# End stress of a blocked line under bipolar current

**Result.** A long line has stress diffusivity $D$ and a blocked end. For the driving stress gradient $G(t)=G_m+G_0\cos\omega t$, switched on at $t=0$, the end stress is

$$\sigma(0,t)=2G_m\sqrt{\frac{Dt}{\pi}}+G_0\sqrt{\frac{D}{\omega}}\cos\!\left(\omega t-\frac{\pi}{4}\right)+\text{a start-up term that decays at least as fast as } t^{-1/2}.$$

## 1. Premises and conventions

- The line fills $x\ge 0$. Its blocked end is at $x=0$. Section 6 treats a finite length.
- $\sigma(x,t)$ is the hydrostatic stress, tension positive, with $\sigma(x,0)=0$.
- Temperature $T$, atomic diffusivity $D_a$ and atomic volume $\Omega$ are constant.
- The electromigration force on an atom is $F(t)=\Omega\,G(t)$, uniform in $x$ and positive along $+x$. $G$ is continuous and bounded for $t\ge0$.
- Stress changes the chemical potential of an atom by $-\Omega\sigma$.
- The line is confined. A change $\delta n$ of the atom density $n_0=1/\Omega$ gives $\sigma=-B\,\delta n/n_0$, with $B$ the effective modulus. Terms of second order in $\delta n/n_0$ are dropped.

## 2. Stress equation and boundary condition

The total force on an atom is $F+\Omega\,\partial_x\sigma$. With the Einstein mobility $D_a/k_BT$, the atom flux is

$$J=\frac{n_0D_a\Omega}{k_BT}\left(G+\frac{\partial\sigma}{\partial x}\right).$$

Conservation of atoms, $\partial_t\delta n=-\partial_xJ$, gives $\partial_t\sigma=(B/n_0)\,\partial_xJ$. Since $G$ does not depend on $x$,

$$\frac{\partial\sigma}{\partial t}=D\,\frac{\partial^2\sigma}{\partial x^2},\qquad D=\frac{D_aB\Omega}{k_BT}.$$

No atoms cross the blocked end, so $J(0,t)=0$:

$$\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=-G(t).$$

Thus the drive enters through the boundary alone. For $G>0$ atoms are pushed away from the end, which comes under tension.

## 3. Solution for any drive

Take the heat kernel

$$H(x,s)=\sqrt{\frac{D}{\pi s}}\;e^{-x^2/4Ds},\qquad \partial_sH=D\,\partial_x^2H ,$$

and form

$$\sigma(x,t)=\int_0^tG(t-s)\,H(x,s)\,ds=\int_0^tG(t')\,H(x,t-t')\,dt'.$$

**Equation.** Differentiate the second form in $t$ at $x>0$. The upper limit contributes $G(t)H(x,0^+)=0$. The integrand contributes $D\,\partial_x^2\sigma$.

**Boundary.** Use $\partial_xH=-xH/(2Ds)$ and substitute $u=x/(2\sqrt{Ds})$:

$$-\frac{\partial\sigma}{\partial x}=\frac{2}{\sqrt\pi}\int_{x/2\sqrt{Dt}}^{\infty}G\!\left(t-\frac{x^2}{4Du^2}\right)e^{-u^2}du .$$

As $x\to0^+$ the integrand tends to $G(t)e^{-u^2}$ and stays below a constant times $e^{-u^2}$. By dominated convergence the right side tends to $G(t)$.

**Start.** $|\sigma|\le 2\max|G|\sqrt{Dt/\pi}$, which vanishes as $t\to0$.

**Uniqueness.** Let $w$ be the difference of two solutions that decay at large $x$ with square-integrable $w$ and $\partial_xw$. It has zero slope at $x=0$ and zero initial value. Integration by parts gives

$$\frac{d}{dt}\int_0^\infty\frac{w^2}{2}\,dx=-D\int_0^\infty(\partial_xw)^2dx\le0,$$

so $w=0$.

At the end, $x=0$,

$$\boxed{\sigma(0,t)=\sqrt{\frac D\pi}\int_0^t\frac{G(t-s)}{\sqrt s}\,ds}$$

This is linear in $G$, so the two parts of the drive are treated separately.

## 4. Residual mean gradient

For $G=G_m$, with $\int_0^ts^{-1/2}ds=2\sqrt t$,

$$\sigma_m(0,t)=2G_m\sqrt{\frac{Dt}{\pi}} .$$

Its sign is that of $G_m$: tension if the mean force points into the line, compression if it points at the end.

## 5. Alternating gradient

For $G=G_0\cos\omega t$ split the integral as $\int_0^t=\int_0^\infty-\int_t^\infty$.

**Full integral.** For $\operatorname{Re}p>0$, $\int_0^\infty e^{-ps}s^{-1/2}ds=\sqrt{\pi/p}$. The integral also converges at $p=i\omega$, so by Abel's theorem its value there is the limit from $\operatorname{Re}p>0$:

$$\int_0^\infty\frac{e^{-i\omega s}}{\sqrt s}\,ds=\sqrt{\frac\pi\omega}\;e^{-i\pi/4}.$$

Multiply by $G_0\sqrt{D/\pi}\,e^{i\omega t}$ and take the real part:

$$\sigma_{ac}(0,t)=G_0\sqrt{\frac D\omega}\,\cos\!\left(\omega t-\frac\pi4\right).$$

**Start-up term.** The remainder is

$$r(t)=-G_0\sqrt{\frac D\pi}\int_t^\infty\frac{\cos\omega(s-t)}{\sqrt s}\,ds .$$

Integrate by parts. The boundary term vanishes at both limits, which leaves

$$\int_t^\infty\frac{\cos\omega(s-t)}{\sqrt s}\,ds=\frac1{2\omega}\int_t^\infty\frac{\sin\omega(s-t)}{s^{3/2}}\,ds .$$

The right side is at most $1/(\omega\sqrt t)$ in magnitude. Therefore

$$|r(t)|\le\frac{G_0}{\omega}\sqrt{\frac{D}{\pi t}} .$$

**Depth.** The periodic field that belongs to this end stress is

$$\sigma_{ac}(x,t)=G_0\sqrt{\frac D\omega}\;e^{-x/\delta}\cos\!\left(\omega t-\frac x\delta-\frac\pi4\right),\qquad\delta=\sqrt{\frac{2D}{\omega}} .$$

Insertion confirms the diffusion equation and the slope $-G_0\cos\omega t$ at $x=0$.

**Crossover.** The mean part reaches the alternating amplitude when $2|G_m|\sqrt{Dt_c/\pi}=G_0\sqrt{D/\omega}$. With $\omega=2\pi f$,

$$t_c=\frac{\pi}{4\omega}\left(\frac{G_0}{G_m}\right)^2,\qquad f\,t_c=\frac18\left(\frac{G_0}{G_m}\right)^2 .$$

The number of cycles $f\,t_c$ depends on neither $D$ nor $f$.

## 6. What "long" means

Let a second blocked end sit at $x=L$, where again $\partial_x\sigma=-G$. Replace $H(x,s)$ by the image sum $\sum_{k=-\infty}^{\infty}(-1)^kH(x-kL,s)$.

- At $x=0$ the slopes of terms $k$ and $-k$ cancel for $k\neq0$. The term $k=0$ gives the slope $-G$.
- At $x=L$ the slopes of terms $k$ and $2-k$ cancel for $k\ne1$. The term $k=1$, approached from the left and with its minus sign, gives $-G$.

At $x=0$ the kernel is therefore multiplied by

$$1+2\sum_{k=1}^\infty(-1)^ke^{-k^2L^2/4Ds} .$$

The series alternates with falling terms, so it changes the factor 1 by at most $2e^{-L^2/4Ds}$. For $s\le t$ the end stress changes by at most

$$\Delta_L=2e^{-L^2/4Dt}\,(G_0+|G_m|)\,2\sqrt{\frac{Dt}{\pi}} .$$

The line is long when $\Delta_L$ is small against the stress of interest.

## 7. Illustration: a model metal line

**Conditions.** A model metal line of length 0.1 mm is held at 600 K and driven at 1000 Hz for 3600 s. The electric field has amplitude 5000 V/m and a residual mean of 50 V/m.

**Assumed parameters.** Effective modulus $B=$ 100 GPa, atomic volume $\Omega=$ 0.018 nm³, atomic diffusivity $D_a=$ 10⁻¹⁶ m²/s, and effective charge number of magnitude $|Z^*|=$ 1. Positive field is counted in the direction that pushes atoms into the line, so $G=|Z^*|eE/\Omega$.

| Quantity | Value |
|---|---|
| $D=D_aB\Omega/k_BT$ | 2.17 × 10⁻¹⁴ m²/s |
| $G_0$ | 44.5 MPa/µm |
| $G_m$ | 0.445 MPa/µm |
| Depth $\delta$ | 2.63 nm |
| Alternating amplitude $G_0\sqrt{D/\omega}$ | 0.0828 MPa |
| Mean part $2G_m\sqrt{Dt/\pi}$ at the end of the test | 4.44 MPa |
| Crossover time $t_c$ | 1.25 s |
| Crossover cycles $f\,t_c$ | 1250 |

**Checks on the premises.**

- $\delta$ exceeds ten times the atomic spacing $\Omega^{1/3}$, so the stress field varies over many atoms.
- The sum of mean part and amplitude is below one thousandth of $B$, so $|\delta n|/n_0$ is small, as the linear equation requires.
- At the end of the test the bounds on $|r|$ and $\Delta_L$ are each below one thousandth of the alternating amplitude.

**Outcome.** In this model a mean field of 1 % of the amplitude produces, by the end of the test, a stress 53.7 times the alternating amplitude. The alternating part keeps its amplitude while the mean part grows as $\sqrt t$. Halving the residual mean halves the accumulated stress and, by the formula for $t_c$, makes the crossover four times later.

The plot below shows the mean part of the end stress against time for residual mean fields of 50 V/m and 25 V/m, together with the alternating amplitude, at a fixed field amplitude of 5000 V/m, 1000 Hz and 600 K. Each mean part rises as $\sqrt t$ and crosses the constant amplitude, at $t_c=$ 1.25 s for the larger mean field and at four times that time for the smaller one.

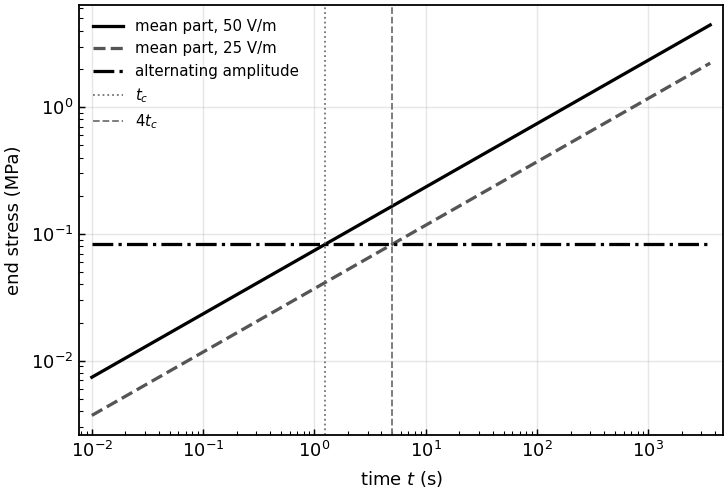

